> My absorption band is nearly Gaussian, centred at 25000 cm⁻¹ with a full width at half maximum of 7000 cm⁻¹. I got the transition dipole $\mu$ from the narrow-band formula and need it to within 1%. Can I decide from these plots whether that's good enough, even though none has my width?

Yes, by measuring areas, plus one check on your spectrum. The dipole strength $D=\mu^2$ is proportional to $\int(\varepsilon/\tilde\nu)\,d\tilde\nu$, where $\varepsilon$ is the molar absorption coefficient and $\tilde\nu$ the wavenumber. The narrow-band formula puts the centre $\tilde\nu_0$ in place of $\tilde\nu$. The curves show how much each slice of a model Gaussian band changes $D$, relative to the narrow-band value, when you undo that replacement.

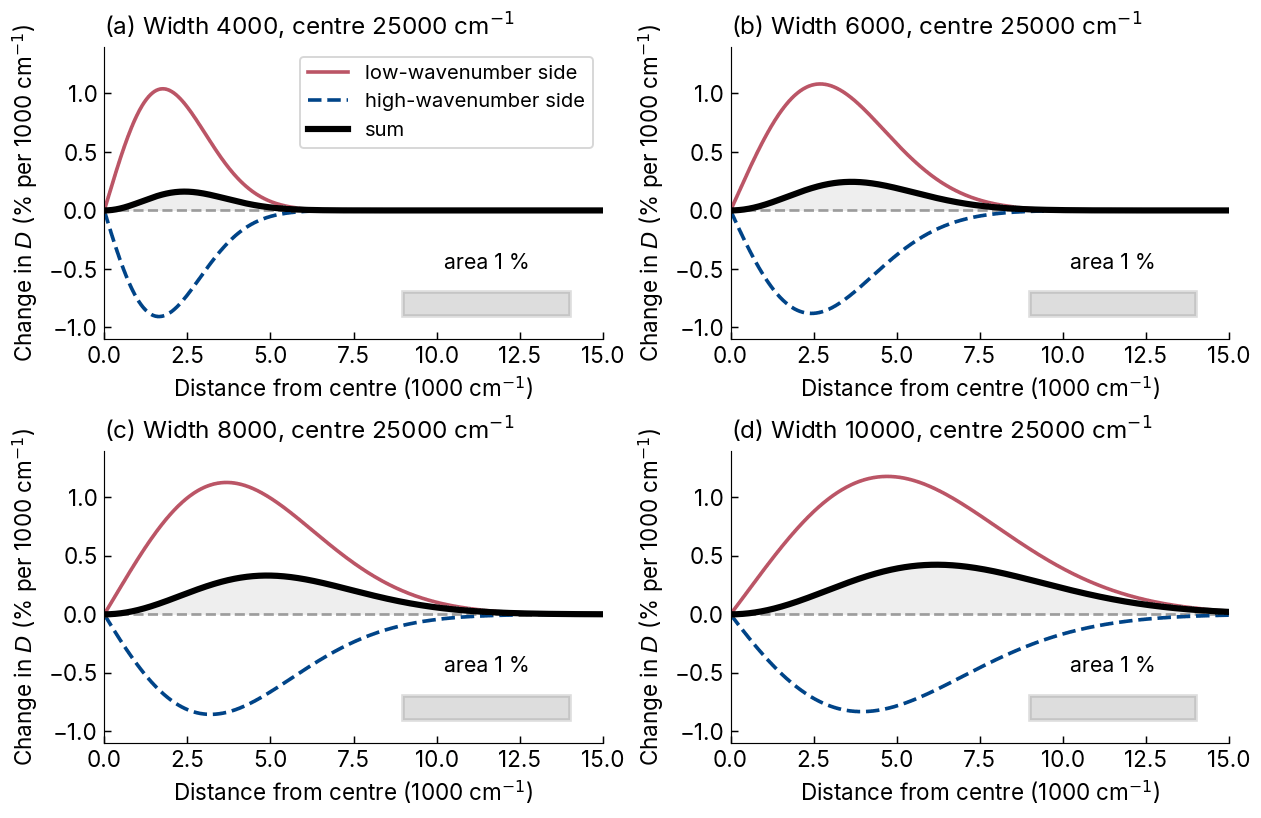

**Start with the width above yours, panel (c).** Read the peak height of the black curve and its full width at half that height, then multiply. For a hump of this shape, the product is close to the area. Compare it with the grey rectangle, which is 5 units long and 0.2 high, so it stands for 1% of $D$. You should find about two rectangles. The same measurement in (b) gives about one.

**Turn your tolerance into an area.** Since $\mu=\sqrt D$, a 1% error in $\mu$ is a 2% error in $D$. Panel (c) therefore sits roughly at your limit, and a Gaussian of your width lies on the safe side of it.

**Now get the value for 7000 cm⁻¹.** Compare the black humps in (a) and (c), where the band width doubles. Both the peak height and the distance of the peak from the centre roughly double too, so the area grows about fourfold: it goes as the width squared. Scaling from (c),

$$2\%\times\left(\frac{7000}{8000}\right)^2\approx1.5\%,$$

and scaling from (b),

$$1\%\times\left(\frac{7000}{6000}\right)^2\approx1.4\%.$$

So the width makes $D$ about 1.5% too small and $\mu$ about 0.7% too small. Keep the simple formula, or multiply $\mu$ by 1.007 and remove most of this error.

The square comes from the cancellation between the red and dashed blue curves. To first order in distance from the centre, the gain on the low-wavenumber side equals the loss on the other. What survives is second order, because $1/\tilde\nu$ is curved.

**Check your centre.** In a slightly lopsided band, the first-order terms cancel only about the mean wavenumber, not the peak. A mean just 125 cm⁻¹ below your 25000 would add 0.5% to the error in $D$ and use up your margin. So compute $\int\tilde\nu\varepsilon\,d\tilde\nu\big/\!\int\varepsilon\,d\tilde\nu$ from your spectrum and use that as $\tilde\nu_0$ in the simple formula.

One condition: the width must come from a spread of transition frequencies, such as many final states or many environments. If damping of a single transition causes it, don't apply this correction; the integral over $\varepsilon/\tilde\nu$ then no longer gives the right $D$.